# Core-loss detection limit: a wrong error propagation and its repair

The detection limit for a weak core-loss edge depends on the noise of the background extrapolated under it. The attempt in Section 2 is **wrong**, and so is its answer: it treats the fitted amplitude and power-law exponent as uncorrelated. Section 1 is sound and serves both that attempt and the repair.

## 1. Premises and background fit

- Channels of equal width, at energy loss $E_i$, hold independent Poisson counts $n_i$. They are narrow enough for sums to be replaced by integrals.
- The mean background is $\mu_i=A(E_i/E_0)^{-r}=e^{a-rx_i}$, with $a=\ln A$ and $x_i=\ln(E_i/E_0)$. The reference energy $E_0$ is a free choice.
- The fit window $[E_1,E_2]$ lies below the edge. The signal window $[E_3,E_4]$ starts at the threshold. They share no channel, and the same power law holds in both.
- The expected background counts are $I_p$ in the fit window and $I_b$ in the signal window; $\rho=I_b/I_p$.
- For single core scattering the edge contributes $I_k=fN\sigma I_l$ counts. Here $f$ is the atomic fraction, $N$ the total areal atom density and $\sigma$ the partial cross-section for the signal window and collection angle. The low-loss counts $I_l$ include the zero-loss peak and refer to the same window width and angle.
- Counts are high enough to treat fit errors to first order. Hats mark estimates, and $\delta$ marks a deviation from the true value.

**Detection limit.** The net signal is the total count in the signal window minus the extrapolated background $\hat I_b$. The two come from different channels, so the variance of the difference is

$$I_k+I_b+\operatorname{var}\hat I_b=I_k+hI_b,\qquad h=1+\frac{\operatorname{var}\hat I_b}{I_b}.$$

Set the signal-to-noise ratio $I_k/\sqrt{I_k+hI_b}$ equal to $s$. For a weak edge, $I_k\ll hI_b$,

$$f_{\min}=\frac{s\sqrt{hI_b}}{N\sigma I_l}.\tag{1}$$

The task is to find $h$.

**Window moments.** With weights $\mu_i$, let $m_p$ and $v$ be the mean and variance of $x$ in the fit window, and $m_b$ its mean in the signal window. The weight is proportional to $e^{-kx}dx$, with $k=r-1\neq0$. For a window $[E',E'']$ with $L=\ln(E''/E')$,

$$\langle x\rangle=\ln\frac{E'}{E_0}+\frac1k-\frac{L}{e^{kL}-1},\qquad \operatorname{var}x=\frac1{k^2}-\frac{L^2}{4\sinh^2(kL/2)}.$$

Integrating the power law gives

$$\rho=\frac{E_3^{-k}-E_4^{-k}}{E_1^{-k}-E_2^{-k}}.$$

The quantities $v$, $\rho$ and the window centroids $\bar E_p=E_0e^{m_p}$ and $\bar E_b=E_0e^{m_b}$ do not depend on $E_0$.

**Fit.** Maximising the Poisson likelihood over the fit window gives $\sum(n_i-\hat\mu_i)=0$ and $\sum x_i(n_i-\hat\mu_i)=0$. Insert $n_i=\mu_i+\delta n_i$ and $\hat\mu_i=\mu_i(1+\delta a-x_i\,\delta r)$, and solve:

$$\delta a-m_p\,\delta r=\frac1{I_p}\sum\delta n_i,\qquad \delta r=-\frac1{I_pv}\sum(x_i-m_p)\,\delta n_i.\tag{2}$$

With $\operatorname{var}n_i=\mu_i$ and $\sum\mu_i(x_i-m_p)=0$,

$$\operatorname{var}\hat a=\frac1{I_p}\left(1+\frac{m_p^2}{v}\right),\qquad \operatorname{var}\hat r=\frac1{I_pv}.\tag{3}$$

**Model.** Take the nitrogen K edge in a cross-sectional lamella of a silicon oxynitride gate layer. All values in the table are assumed, so the results are those of the model.

| Quantity | Assumed value |
|---|---|
| Atom density | 70 nm⁻³ |
| Thickness along the beam | 30 nm |
| Partial cross-section $\sigma$ | 2.0 × 10⁻²¹ cm² |
| Fit window | 320 to 390 eV |
| Signal window, from threshold | 400 to 450 eV |
| Exponent $r$ | 3 |
| Low-loss counts $I_l$ | 1.0 × 10⁹ |
| Background counts $I_b$ | 3.0 × 10⁵ |

Hence $N$ = 2.1 × 10¹⁷ cm⁻², $\rho$ = 0.411, $v$ = 0.00324, $\bar E_p$ = 351 eV and $\bar E_b$ = 423 eV. The detection criterion is $s$ = 3.

## 2. The wrong attempt

Differentiate $\hat I_b=\sum e^{\hat a-\hat rx_i}$, summed over the signal window:

$$\frac{\delta\hat I_b}{I_b}=\delta a-m_b\,\delta r.\tag{A}$$

Add the two errors in quadrature:

$$\frac{\operatorname{var}\hat I_b}{I_b^2}=\operatorname{var}\hat a+m_b^2\operatorname{var}\hat r.\qquad\text{(wrong)}\tag{B}$$

Insert (3):

$$h_{\rm w}=1+\rho\left(1+\frac{m_p^2+m_b^2}{v}\right).\qquad\text{(wrong)}\tag{C}$$

Measure energies in electronvolts, so that $E_0$ = 1 eV. Then $m_p$ = 5.861, $m_b$ = 6.048 and $h_{\rm w}$ = 9010. Equation (1) gives the **wrong** nitrogen limit $f_{\rm w}$ = 37.1 at.%.

## 3. The symptom

Replace $E_0$ by $E_0e^{\lambda}$. Then $x_i\to x_i-\lambda$ and $a\to a-r\lambda$, and every $\mu_i$ stays the same. Each spectrum yields the same fitted curve and the same $\hat I_b$ as before. The variance of $\hat I_b$, and with it the detection limit, cannot change.

But $m_p$ and $m_b$ both shift by $-\lambda$, and (C) does change:

| $E_0$ | $h_{\rm w}$ (wrong) | $f_{\rm w}$ in at.% (wrong) |
|---|---|---|
| 1 eV | 9010 | 37.1 |
| 1 keV | 235 | 5.99 |
| $\sqrt{\bar E_p\bar E_b}$ = 385 eV | 3.64 | 0.746 |

Relabelling the energy axis from eV to keV appears to lower the limit by a factor of 6.2, with no new counts. A result that depends on the unit of energy is false.

## 4. The faulty line

Line (A) and the variances (3) are correct. The fault is line (B). Squaring and averaging (A) gives

$$\frac{\operatorname{var}\hat I_b}{I_b^2}=\operatorname{var}\hat a+m_b^2\operatorname{var}\hat r-2m_b\operatorname{cov}(\hat a,\hat r).\tag{4}$$

Line (B) omits the last term. From (2),

$$\operatorname{cov}(\hat a,\hat r)=\frac{m_p}{I_pv},\qquad \operatorname{corr}(\hat a,\hat r)=\frac{m_p}{\sqrt{m_p^2+v}}.$$

For $E_0$ = 1 eV the correlation coefficient is 0.99995. The amplitude is then the background extrapolated to an energy far below the fit window. A fit with a larger exponent needs a larger amplitude to reproduce the same total count in that window. The two errors therefore enter (A) with opposite signs.

## 5. The mended derivation

Use the logarithm of the background at the fit centroid, $c=a-m_pr$, in place of $a$; here $m_p$ is held at its true value. By (2), $\delta c=\sum\delta n_i/I_p$, so

$$\operatorname{var}\hat c=\frac1{I_p},\qquad \operatorname{cov}(\hat c,\hat r)=-\frac{1}{I_p^2v}\sum\mu_i(x_i-m_p)=0.$$

Line (A) becomes

$$\frac{\delta\hat I_b}{I_b}=\delta c-d\,\delta r,\qquad d=m_b-m_p=\ln\frac{\bar E_b}{\bar E_p}.$$

These two errors are uncorrelated and do add in quadrature:

$$\operatorname{var}\hat I_b=\frac{I_b^2}{I_p}\left(1+\frac{d^2}{v}\right).$$

Equation (4) gives the same result. Under the premises of Section 1, for a weak edge,

$$\boxed{h=1+\rho\left(1+\frac{d^2}{v}\right),\qquad f_{\min}=\frac{s\sqrt{hI_b}}{N\sigma I_l}}\tag{5}$$

The three terms of $h$ are the shot noise of the background under the edge ($1$), the error of the fitted level ($\rho$) and the error of the exponent carried over the distance $d$ ($\rho d^2/v$). None contains $E_0$, so the symptom is gone.

## 6. Size of the error

For the model, $d$ = 0.187, $h$ = 5.87 and

**$f_{\min}$ = 0.948 at.% nitrogen.**

To check the weak-edge premise, keep $I_k$ in the variance. The threshold signal is then $I_k=s^2/2+\sqrt{s^4/4+s^2hI_b}$, which raises the limit by 0.11% of its value.

At $E_0$ = 1 eV the three terms of (4) contribute 4363.8, 4646.8 and -9005.8 to $h-1$. Their sum is 4.9: the omitted term cancels nearly all of the two that were kept. The consequences:

- The limit is overstated by the factor $\sqrt{h_{\rm w}/h}$ = 39.2.
- At fixed $I_b/I_l$ and fixed windows, $h$ and $h_{\rm w}$ are independent of dose, and both limits scale as $I_l^{-1/2}$. The wrong formula demands 1540 times the dose needed for a given limit.
- A layer with an assumed 5 at.% nitrogen has a signal-to-noise ratio of 15.7. The wrong formula gives 0.40 and declares the nitrogen undetectable.

**Sign of the error.** Subtract (5) from (C):

$$h_{\rm w}-h=\frac{2\rho\,m_pm_b}{v}=\frac{2\rho}{v}\ln\frac{\bar E_p}{E_0}\,\ln\frac{\bar E_b}{E_0}.$$

The error vanishes when $E_0$ equals either centroid. It is positive for $E_0$ outside the interval between them and negative inside.

The plot below shows both nitrogen limits against the reference energy $E_0$ near the two windows, with the model values and $s$ = 3 held fixed. The correct limit stays at 0.948 at.%, while the wrong one crosses it at the centroids $\bar E_p$ = 351 eV and $\bar E_b$ = 423 eV. Between them $f_{\rm w}$ dips to 0.746 at.%, and outside them it rises steadily as $E_0$ moves away.

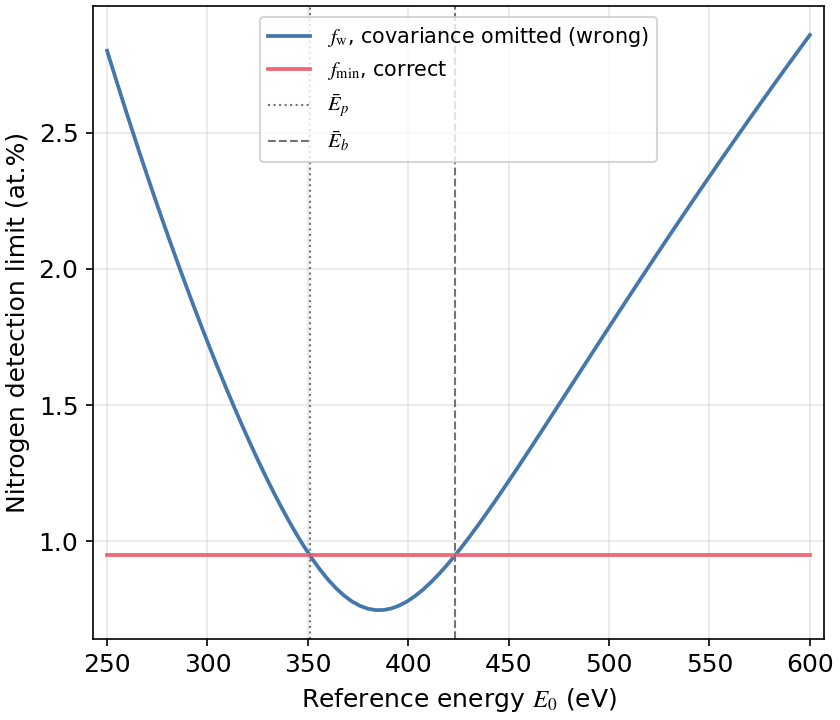

Since $m_p^2+m_b^2=\tfrac12d^2+\tfrac12(m_p+m_b)^2$, the smallest $h_{\rm w}$ occurs at $E_0=\sqrt{\bar E_p\bar E_b}$, where

$$h_{\rm w}=1+\rho\left(1+\frac{d^2}{2v}\right)>\frac h2.$$

Thus $f_{\rm w}/f_{\min}>1/\sqrt2$ for any $E_0$. In the model the smallest ratio is 0.788: a fraction claimed to reach $s$ = 3 then has a signal-to-noise ratio of 2.4.